Band-edge momentum relaxation by soft-phonon absorption under a high-permittivity gate

In a polar oxide the displacement of the ions adds to the permittivity. When these ions vibrate they put an oscillating charge on the interface with the semiconductor, and the field of that charge reaches the electrons of the channel. We derive the rate at which an electron at the bottom of a two-dimensional subband relaxes by absorbing one quantum of this vibration. The steps are to find the interface mode, fix its amplitude from its energy, apply the golden rule and take the limit of zero wave vector.

1. Premises and conventions

SI units are used. The electron has charge −e and the vacuum permittivity is ε_vac. Every other ε is a relative permittivity; in particular, ε_0 is the static permittivity of the oxide. The interface is the plane z = 0. The position r and the wave vectors k, k′ and q are two-dimensional vectors in that plane, and the same letters stand for their lengths in scalar formulas. Periodic boundary conditions hold on a large area A.

P1. Geometry. The oxide fills z < 0 and the semiconductor fills z > 0. Both are uniform, isotropic continua. "Thick oxide" means this half-space: there is no gate electrode, no interlayer and no free charge on the interface.

P2. Semiconductor. Its permittivity ε_s does not depend on frequency. Screening by free carriers is left out.

P3. Oxide. It has one undamped polar optical vibration, whose transverse frequency ω_TO does not depend on wave vector. Its permittivity is ε_0 at zero frequency and ε_∞ far above ω_TO, with ε_0 > ε_∞ > 0.

P4. Fields. Retardation is left out, so the electric field is F = −∇φ, with φ the electrostatic potential.

P5. Electron. It moves in a single parabolic subband with isotropic mass m and energy E(k) = ½ħ²k²/m. Its wave function is A^(−1/2) exp(ik·r) χ(z), and the subband is a thin sheet at a distance d > 0 from the oxide: |χ(z)|² = δ(z − d). Scattering leaves spin and valley unchanged, and the final states are empty.

P6. Coupling. The phonons are in equilibrium at temperature T. Transition rates are given by Fermi's golden rule, with the level width ħ/τ taken to be small compared with the energy of the absorbed phonon.

P7. Definition of the rate. Let W(k→k′) be the transition rate and θ the angle between k and k′. The momentum relaxation rate is defined here as

  1/τ(k) = Σ_k′ W(k→k′) (1 − cos θ).   (1)

A collision changes the projection of the unit vector of motion on its initial direction from 1 to cos θ, so (1) is the initial rate at which the direction of the momentum is lost. The band-edge rate 1/τ is the limit of (1) as k → 0. Section 8 derives how the result changes when the length of the momentum is included in the weight.

2. Permittivity of the oxide

Let u be the relative displacement of the positive and negative ions, scaled with their reduced mass density so that the kinetic energy per volume is ½|∂u/∂t|². By P3 the displacement obeys an oscillator equation driven by the field, and it adds to the polarisation P:

  ∂²u/∂t² = −ω_TO² u + γF,
  P = γu + ε_vac (ε_∞ − 1) F.   (2)

The same constant γ appears in both lines because both terms come from one interaction energy, −γu·F per volume. The second term of P is the polarisation that remains when the ions are held fixed.

For a time dependence exp(−iωt), the first line gives

  u = γF/(ω_TO² − ω²).   (3)

Insert this into the electric displacement, ε_vac F + P = ε_vac ε(ω) F. The permittivity is then ε(ω) = ε_∞ + γ²/[ε_vac (ω_TO² − ω²)]. The condition ε(0) = ε_0 fixes γ, and we obtain

  γ² = ε_vac (ε_0 − ε_∞) ω_TO²,
  ε(ω) = ε_∞ + (ε_0 − ε_∞) ω_TO²/(ω_TO² − ω²).   (4)

The first relation ties a high permittivity to a soft phonon. At a given γ, the ionic part ε_0 − ε_∞ grows as 1/ω_TO² when the frequency is lowered.

3. The interface mode

We look for free oscillations with in-plane wave vector q ≠ 0. There is no free charge, so the electric displacement has zero divergence. In the semiconductor this gives Laplace's equation, ∇²φ = 0. The same holds in the oxide at any frequency where ε(ω) is finite and nonzero.

For a potential proportional to exp(iq·r), Laplace's equation becomes ∂²φ/∂z² = q²φ. The solution that is continuous at z = 0 and decays on both sides is

  φ ∝ exp(iq·r − iωt) exp(−q|z|).   (5)

The normal component of the electric displacement has to be continuous as well. Just inside the semiconductor it is +ε_vac ε_s qφ, and just inside the oxide it is −ε_vac ε(ω) qφ. A nonzero potential therefore requires

  ε(ω) + ε_s = 0.   (6)

With (4), this condition reads (ε_0 − ε_∞) ω_TO²/(ω² − ω_TO²) = ε_s + ε_∞. Its positive root is the surface optical (SO) frequency, which satisfies

  ω_SO² − ω_TO² = ω_TO² (ε_0 − ε_∞)/(ε_s + ε_∞),
  ω_SO² = ω_TO² (ε_s + ε_0)/(ε_s + ε_∞).   (7)

The wave vector has dropped out, so all interface modes share one frequency.

Two frequencies were set aside above, and neither produces a field in the channel. At the longitudinal frequency, where ε(ω) = 0, the electric displacement vanishes in the oxide. Continuity of its normal component then forces the amplitude of exp(−qz) in the semiconductor to zero. At ω = ω_TO, the first line of (2) requires F = 0 in the oxide, and continuity of the tangential field again forces that amplitude to zero. The electron of P5 thus couples to the oxide vibrations through the modes (5) alone.

4. Energy and quantisation of the mode

The scattering rate depends on the potential carried by one quantum. To find it, we first calculate the energy of a classical travelling wave with real amplitude φ_q:

  φ = 2φ_q cos(q·r − ω_SO t) exp(−q|z|).   (8)

The field has a component along q proportional to the sine of the phase, and a component along z proportional to its cosine. Both have the amplitude 2qφ_q exp(−q|z|). At each point the field vector therefore rotates at the frequency ω_SO with constant length:

  F² = 4q²φ_q² exp(−2q|z|),  |∂F/∂t|² = ω_SO² F².

The integral of exp(−2q|z|) over either half-line is 1/(2q). Over either half-space, then,

  ∫ F² d²r dz = 2qAφ_q².   (9)

By (3), the displacement u is proportional to F. The kinetic energy of the ions is consequently

  K = ½ · ω_SO² γ²/(ω_SO² − ω_TO²)² · 2qAφ_q².

Substituting γ² from (4) and both lines of (7) cancels the powers of ω_TO:

  ω_SO² γ²/(ω_SO² − ω_TO²)² = ε_vac (ε_s + ε_∞)(ε_s + ε_0)/(ε_0 − ε_∞) = ε_vac/D.

Here we have introduced the dielectric coupling factor

  D = 1/(ε_s + ε_∞) − 1/(ε_s + ε_0),   (10)

which is positive by P3. The kinetic energy is

  K = ε_vac qAφ_q²/D.   (11)

The potential energy has two parts. The first is the elastic energy, ½ω_TO² u² per volume of oxide. It differs from the kinetic energy by the factor ω_TO²/ω_SO², so by (7) it equals K (ε_s + ε_∞)/(ε_s + ε_0).

The second part is the electrostatic energy of the charge bound to the ionic polarisation γu. This charge sits in a background of permittivity ε_∞ on the oxide side and ε_s on the semiconductor side. The energy density is ½ε_vac ε_∞ F² in the oxide and ½ε_vac ε_s F² in the semiconductor. With (9), the two half-spaces together give ε_vac (ε_s + ε_∞) qAφ_q², which by (10) and (11) equals K (ε_0 − ε_∞)/(ε_s + ε_0).

The two parts add up to K. The total energy of the wave is therefore twice the kinetic energy:

  U = 2ε_vac qAφ_q²/D.   (12)

In a superposition, waves with different q contribute separately to the energy. Their cross terms vanish on integration over A, apart from those between q and −q. These oscillate at 2ω_SO and so must cancel in the conserved total. Each q is thus an independent harmonic oscillator.

To quantise an oscillator, we scale its complex amplitude a_q so that the classical energy is ħω_SO|a_q|², and then replace a_q by an annihilation operator with [a_q, a_q†] = 1. Write the potential as

  φ(r, z) = Σ_q g_q exp(−q|z|) [a_q exp(iq·r) + a_q† exp(−iq·r)].   (13)

Comparison with (8) shows that φ_q = g_q|a_q|. Setting (12) equal to ħω_SO|a_q|² then gives

  g_q² = ħω_SO D/(2ε_vac A q).   (14)

5. A check on the amplitude

Electrostatics gives an independent test of (14). Hold a point charge −e at rest at z = d. Its energy −eφ adds a term linear in a_q and a_q† to each oscillator. Completing the square lowers the energy of that oscillator by e²g_q² exp(−2qd)/(ħω_SO).

The sum over q becomes A/(2π)² times an integral over the plane, and the angular integral gives 2π. The total shift is

  ΔU = −[e²D/(4πε_vac)] ∫ exp(−2qd) dq = −e²D/(8πε_vac d),   (15)

where q runs from 0 to ∞.

By the method of images, a charge in a medium ε_s at a distance d from a half-space of permittivity ε has the energy

  U_im(ε) = [e²/(16πε_vac ε_s d)] (ε_s − ε)/(ε_s + ε).

Letting the ions relax changes the permittivity of the oxide from ε_∞ to ε_0. Since (ε_s − ε)/(ε_s + ε) = 2ε_s/(ε_s + ε) − 1, the change in image energy is U_im(ε_0) − U_im(ε_∞) = −e²D/(8πε_vac d). This agrees with (15). The factor D thus measures the part of the image interaction that the ions supply.

6. The golden-rule rate

The perturbation acting on the electron is −eφ, with φ from (13). Consider the absorption of one phonon from a mode that holds n_q quanta. The matrix element has three factors besides −eg_q. The in-plane integral is 1 when k′ = k + q and zero otherwise. The integral of |χ|² exp(−q|z|) over z is exp(−qd) by P5. The annihilation operator contributes √n_q. The squared matrix element is therefore e²g_q² exp(−2qd) n_q.

By P6, the thermal average of n_q is the Bose occupation

  N_B = 1/[exp(ħω_SO/(k_B T)) − 1],   (16)

where k_B is Boltzmann's constant. The golden rule gives

  W(k→k′) = (2π/ħ) e²g_q² exp(−2qd) N_B δ(E(k′) − E(k) − ħω_SO).   (17)

Define q_0 as the wave number of an electron whose kinetic energy equals the phonon energy:

  q_0 = √(2mω_SO/ħ).   (18)

Emission of a phonon requires E(k) ≥ ħω_SO, that is k ≥ q_0. For k < q_0 there is no final state for emission, and (17) accounts for the whole sum in (1). Energy and momentum conservation in absorption give

  k′² = k² + q_0²,  q² = k² + k′² − 2kk′ cos θ.   (19)

We now replace the sum over k′ by A/(2π)² times the integral over k′ dk′ dθ. No spin or valley factor enters, because neither changes in the transition. For a parabolic subband k′ dk′ = (m/ħ²) dE(k′), so the energy integral removes the delta function and leaves the factor m/ħ². The angular integral is 2π times the average over θ, which we write as ⟨…⟩.

With g_q² from (14), the constant factors combine into

  B = (2π/ħ) · [A/(2π)²] · (m/ħ²) · 2π · [e²ħω_SO D/(2ε_vac A)] · N_B
    = e²mω_SO D N_B/(2ε_vac ħ²).   (20)

The area A has cancelled. The remaining dependence on the transferred wave vector is contained in

  f(q) = exp(−2qd)/q.

For k < q_0, the total scattering rate Γ(k) and the momentum relaxation rate (1) are

  Γ(k) = B ⟨f(q)⟩,  1/τ(k) = B ⟨(1 − cos θ) f(q)⟩,   (21)

with q given as a function of θ by (19).

7. The band-edge limit

At k = 0, equation (19) gives q = k′ = q_0. The final states lie on a circle of radius q_0 and are all equally probable, so Γ(0) = B f(q_0). The angle θ is undefined for an electron at rest, and we therefore evaluate 1/τ(k) at small k before taking the limit.

To first order in k, (19) gives k′ = q_0 and q = q_0 − k cos θ. The logarithmic derivative of f is −(1/q + 2d). Hence

  f(q) = f(q_0) [1 + (1 + 2q_0d)(k/q_0) cos θ] + O(k²).   (22)

The averages ⟨cos θ⟩ = 0 and ⟨cos²θ⟩ = ½ then give

  ⟨f(q)⟩ = f(q_0) + O(k²),
  ⟨f(q) cos θ⟩ = f(q_0) (½ + q_0d) k/q_0 + O(k²).   (23)

Inserting these in (21), we find

  1/τ(k) = B f(q_0) [1 − (½ + q_0d) k/q_0] + O(k²).

The term from cos θ vanishes as k → 0, and the momentum relaxation rate becomes equal to the total scattering rate Γ(0). With B from (20), the result under premises P1 to P7 is

  1/τ = [e²mω_SO/(2ε_vac ħ²q_0)] D exp(−2q_0d) N_B.   (24)

Here ω_SO is given by (7), D by (10), N_B by (16) and q_0 by (18). The time τ is also the mean time that an electron spends in the state k = 0 before it absorbs a phonon.

Equation (18) gives mω_SO/ħ = q_0²/2. In terms of the fine-structure constant α = e²/(4πε_vac ħc), with c the speed of light, the result can thus be written

  1/τ = [e²q_0/(4ε_vac ħ)] D exp(−2q_0d) N_B = παc q_0 D exp(−2q_0d) N_B.   (25)

This is a velocity times a wave number times three pure numbers, so it has the dimension of a rate.

8. Direction of the momentum and mean momentum

The weight in (1) counts the change of direction. Absorption also changes the length of the wave vector, from k to k′. The component along the initial direction changes from k to k′ cos θ, so the initial fractional rate of loss of the mean momentum vector is

  1/τ_v(k) = B ⟨(1 − (k′/k) cos θ) f(q)⟩.   (26)

The weights in (1) and (26) coincide when k′ = k. Near the band edge, however, k′/k grows as q_0/k and compensates the factor k/q_0 in (23). The limit k → 0 is

  1/τ_v = [1 − (½ + q_0d)]/τ = (½ − q_0d)/τ.   (27)

The reason lies in (22): forward transitions need a smaller q and have a larger weight. After one absorption the wave vector has length q_0 and a nearly random direction, but its mean forward component is (½ + q_0d)k. For q_0d > ½ this exceeds the initial k, and 1/τ_v is negative. Equation (24) is therefore the rate at which the band-edge state is emptied and its direction of motion is lost, while (27) governs the initial change of the mean momentum.

9. Consequences of the result

Permittivity. At fixed ε_s and ε_∞, the factor D in (10) rises with ε_0. It starts from zero at ε_0 = ε_∞, where the ions carry no polarisation, and approaches the upper bound 1/(ε_s + ε_∞). At a fixed mode frequency, raising the static permittivity thus increases the rate toward a finite limit.

Distance. The distance enters (24) through exp(−2q_0d). Moving the sheet a further (ln 2)/(2q_0) from the oxide halves the rate.

Temperature. With the other parameters fixed, the rate follows N_B. Write x = ħω_SO/(k_B T). For x ≫ 1 the rate is proportional to exp(−x), and for x ≪ 1 it is proportional to 1/x, and so to T.

Softness of the mode. Hold D, m, d and T fixed. Since q_0 is proportional to √ω_SO and x is proportional to ω_SO, differentiation of the logarithm of (25) gives

  ∂ ln(1/τ)/∂ ln ω_SO = ½ − q_0d − x/[1 − exp(−x)].   (28)

For x > 0 we have 0 < 1 − exp(−x) < x, so the last fraction exceeds 1 and the whole expression is below −½. A softer mode therefore gives a higher band-edge rate. Its larger occupation and the longer reach of its field outweigh the smaller prefactor q_0.

10. Numerical illustration: a model of HfO₂ on Si

Take T = 300 K and d = 1 nm. For silicon we use the compiled static permittivity ε_s = 11.7 (Ioffe Institute). The HfO₂ layer is represented by a one-mode model oxide with the assumed parameters ε_0 = 20, ε_∞ = 4 and ħω_TO = 40 meV. The subband has an assumed mass m = 0.2 m_e, where m_e is the free-electron mass. The numbers below belong to this model and are not measured properties of an HfO₂ stack.

The ingredients follow in the order of the derivation:

  Phonon energy, from (7): ħω_SO = 56.8 meV
  Coupling factor, from (10): D = 0.0321
  Thermal energy: k_B T = 25.9 meV, so x = 2.20
  Bose occupation, from (16): N_B = 0.125
  Wave number, from (18): q_0 = 0.546 nm⁻¹
  Distance factor: exp(−2q_0d) = 0.335
  Prefactor in (24): e²mω_SO/(2ε_vac ħ²q_0) = 3.75 × 10¹⁵ s⁻¹

Multiplying the prefactor by D, the distance factor and N_B gives

  1/τ = 5.05 × 10¹² s⁻¹,  τ = 198 fs.

The level width is ħ/τ = 3.33 meV, or 0.059 times the phonon energy. It is less than a tenth of ħω_SO, in keeping with P6.

The product q_0d = 0.546 lies above ½, so the mean-momentum rate (27) is negative in this model: 1/τ_v = −2.3 × 10¹¹ s⁻¹. The logarithmic slope (28) is −2.52, and an extra distance of 0.634 nm between the electron sheet and the oxide would halve the band-edge rate 1/τ.

The plot below shows the band-edge rates (24) and (27) against the distance d, at T = 300 K and with the other parameters of the model held fixed. The rate 1/τ falls exponentially and stays positive, whereas the mean-momentum rate 1/τ_v is always less than half of it and changes sign at d = 1/(2q_0) = 0.915 nm. Beyond this distance, absorption favours the forward direction so strongly that the mean momentum initially grows.

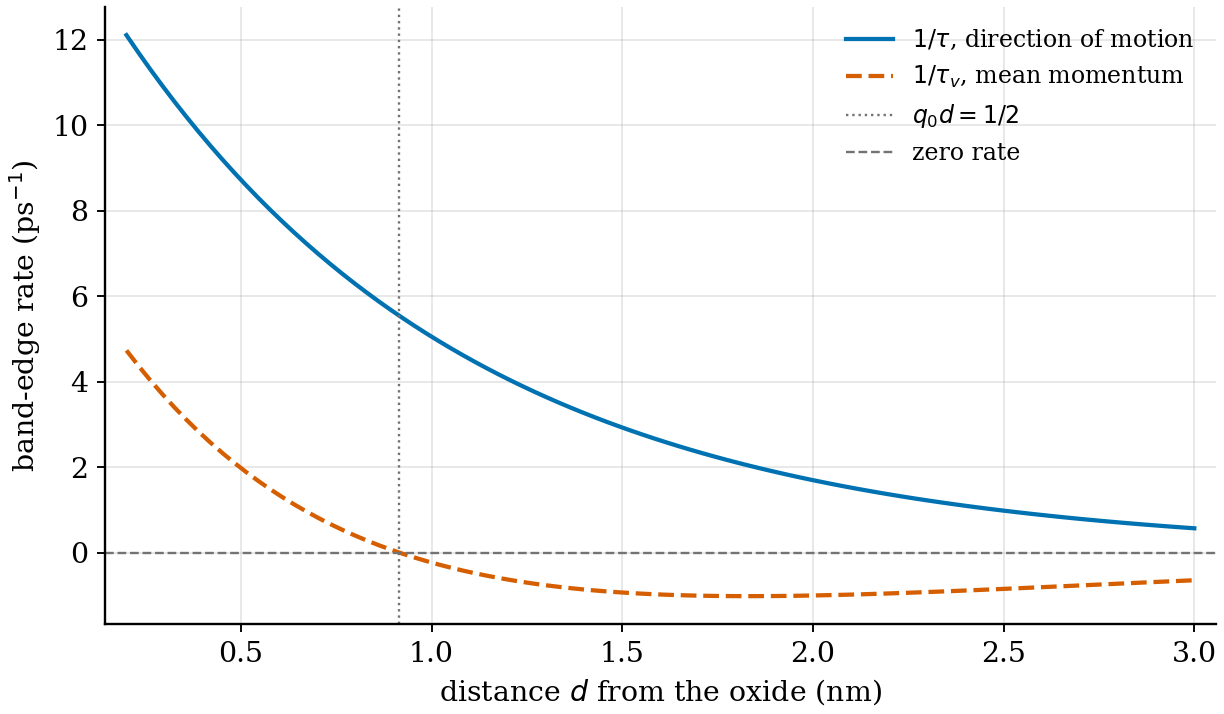

